CONVERTING A HELIUM LEAK RATE TO WF₆ IN MIXED VISCOUS-MOLECULAR FLOW

Result

Let gas A leak at throughput Q_A, of which a fraction v is viscous and 1 − v is molecular. Gas B, passing through the same leak at the same two end pressures and the same temperature, leaks at Q_B = f Q_A with

f = v h + (1 − v) m,  h = η_A/η_B,  m = √(M_A/M_B).

Here η is the viscosity and M the molecular mass. The factor f lies between the pure molecular value m and the pure viscous value h. The viscous fraction of gas B is w = v h/f, which differs from v unless h = m or the flow is purely viscous or purely molecular.

Response rule. Let a change of pressure or leak geometry multiply the viscous part by X and the molecular part by Y, for both gases alike. Then

Q_A is multiplied by v X + (1 − v) Y,
Q_B is multiplied by w X + (1 − w) Y.

For h > m and 0 < v < 1, f rises if X > Y and falls if X < Y.

Premises and conventions

Throughput Q is pressure times volume flow at the leak temperature, so the molar flow is Q/(RT). The leak is a long circular capillary, or several in parallel. Each gas is ideal, is alone on both sides of the leak, and neither condenses, reacts nor adsorbs. The viscous flow is laminar, isothermal and free of inertia and slip; the molecular flow has diffuse wall reflection. The model adds the two throughputs. Viscosity depends on temperature but not on pressure.

Baseline: a heated WF₆ delivery line in an evacuated jacket

Gas A is helium, the test gas, and gas B is WF₆. The line is at 350 K with an inlet pressure of 100 kPa, and the jacket pressure is set to zero. The helium reading is 10⁻⁶ Pa m³/s; at half the inlet pressure it is 4 × 10⁻⁷ Pa m³/s. With zero jacket pressure the two readings fix the viscous fraction:

v = 2 − 4 Q_A(p/2)/Q_A(p) = 0.400.

The molecular masses are 4.0026 amu for helium and 297.83 amu for WF₆. The assumed viscosities at the line temperature are 2.2 × 10⁻⁵ Pa s for helium and 2.0 × 10⁻⁵ Pa s for WF₆. Hence:

h = 1.10
m = 0.116
f = 0.510
Q_B = 5.10 × 10⁻⁷ Pa m³/s
w = 0.863

In this model the WF₆ flow is more strongly viscous than the helium flow through the same leak.

Question of response

How do the WF₆ leak and the conversion factor change if one of the following is altered, with everything else left at the baseline?

(a) The inlet pressure is doubled for both gases.
(b) The jacket holds the same gas as the line, at half the inlet pressure.
(c) The single capillary is replaced by ten parallel capillaries of the same length and half the radius.
(d) The line and the leak are heated to 400 K at unchanged pressure.

Prediction by reasoning

(a) Viscous throughput goes as the square of the inlet pressure and molecular throughput as its first power, so X = 4 and Y = 2. The WF₆ leak grows by a factor between 2 and 4. It grows more than the helium leak because w > v, so f rises.

The conversion factor f climbs from close to the molecular value m towards the viscous value h as the inlet pressure rises. It is plotted for the baseline capillary at 350 K with zero jacket pressure, both gases having the same inlet pressure. At the baseline pressure of 100 kPa, f lies between the two limits, so a factor found at one pressure does not hold at another.

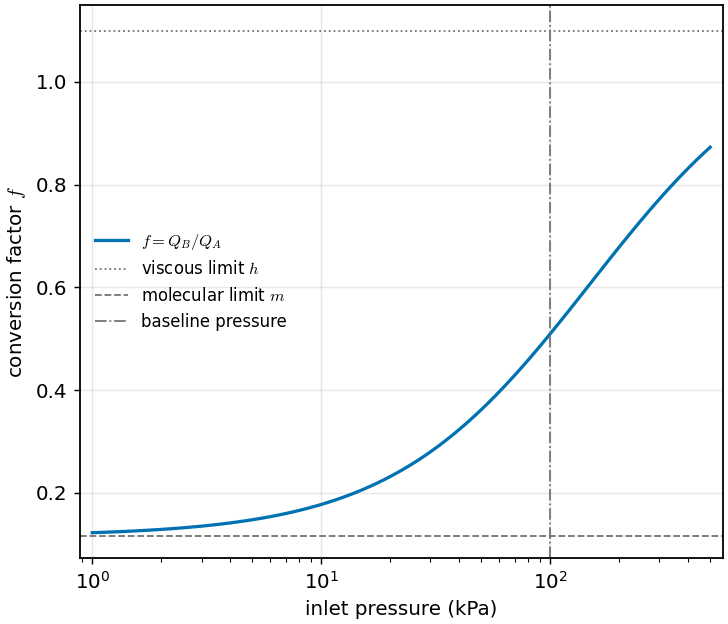

(b) The viscous part is proportional to p₁² − p₂² and the molecular part to p₁ − p₂, so X = 3/4 and Y = 1/2. The WF₆ leak falls to between one half and three quarters of its baseline. Since X > Y, f nevertheless rises: the leak and its conversion factor move in opposite directions.

(c) Viscous throughput goes as the fourth power of the radius and molecular throughput as the third. Ten capillaries of half the radius give X = 10/16 = 5/8 and Y = 10/8 = 5/4. For helium the loss and the gain cancel at this v, so the reading stays the same. WF₆ has the larger viscous fraction, so its leak falls, and f falls in the same proportion.

(d) Let η grow as T^s, with assumed exponents s_A = 0.7 for helium and s_B = 0.9 for WF₆. The viscous parts then fall as T^(−s), while the molecular parts rise as T^(1/2). The helium fraction v falls, and h falls because s_B > s_A. Both shifts lower f while h stays above m. For WF₆ the initial slope is

d ln Q_B/d ln T = −s_B w + (1 − w)/2 = −0.709.

The first-order change of ln Q_B is this slope times ln(T₂/T₁), which is −0.0947. The WF₆ throughput should therefore fall.

Calculation

Each line gives the multiplier of the helium leak, the multiplier of the WF₆ leak, and the new conversion factor.

(a) helium × 2.80; WF₆ × 3.73; f = 0.678
(b) helium × 0.600; WF₆ × 0.716; f = 0.608
(c) helium × 1; WF₆ × 0.710; f = 0.362
(d) helium × 1.01; WF₆ × 0.912; f = 0.462

All predicted signs are confirmed. In case (d) the molar WF₆ flow is multiplied by 0.798, a stronger fall than that of the throughput, because Q is also divided by the higher temperature.

Case (c) shows that one helium reading does not determine the WF₆ leak. Two leaks with equal readings at the same pressures and temperature have different WF₆ leaks if their viscous fractions differ and h ≠ m.

Proof

Viscous part. For a capillary of radius a and length L, Poiseuille's law gives the local throughput −(πa⁴/8η) p dp/dx. In steady isothermal flow this is constant along the capillary. Integration from p₁ to p₂ gives

Q_vis = πa⁴(p₁² − p₂²)/(16ηL).

Molecular part. Knudsen's law for a long capillary with diffuse reflection gives

Q_mol = (2πa³/3L) ū (p₁ − p₂),  ū = √(8k_BT/(πM)),

where k_B is the Boltzmann constant and ū is the mean speed of the Maxwell distribution.

Conversion. At fixed geometry, pressures and temperature, Q_vis is proportional to 1/η and Q_mol to 1/√M. Replacing A by B turns v Q_A into v Q_A h, and (1 − v) Q_A into (1 − v) Q_A m. Their sum is f Q_A. The weights v and 1 − v are non-negative and add to 1, so f lies between m and h.

Viscous fraction from two readings. With p₂ = 0, halving the inlet pressure leaves a quarter of the viscous part and half of the molecular part:

Q_A(p/2)/Q_A(p) = v/4 + (1 − v)/2 = (2 − v)/4.

Solving for v gives the formula used in the baseline.

Response rule. The viscous part of Q_B is v h Q_A, so its fraction is w = v h/f. Multiplying the parts by X and Y gives the two stated multipliers. Their difference, WF₆ minus helium, is (w − v)(X − Y), and

w − v = v(1 − v)(h − m)/f.

This is positive for h > m and 0 < v < 1, so the sign of X − Y decides whether f rises or falls.

Temperature. The multiplier of Q_B is w τ^(−s_B) + (1 − w) τ^(1/2) with τ = T₂/T₁. Its logarithmic derivative at τ = 1 is the slope used in (d). The helium multiplier follows with v and s_A in place of w and s_B, and the new f is the old one times the ratio of the two multipliers.

Check from the capillary dimensions. Dividing Q_vis by Q_mol for helium at p₂ = 0 gives v/(1 − v) = 3ap₁/(32η_Aū_A). The baseline therefore corresponds to a radius of 2.13 µm, and the molecular part of the reading then gives a length of 4.58 mm. Inserting these dimensions and the WF₆ properties into the two flow laws reproduces Q_B without using f.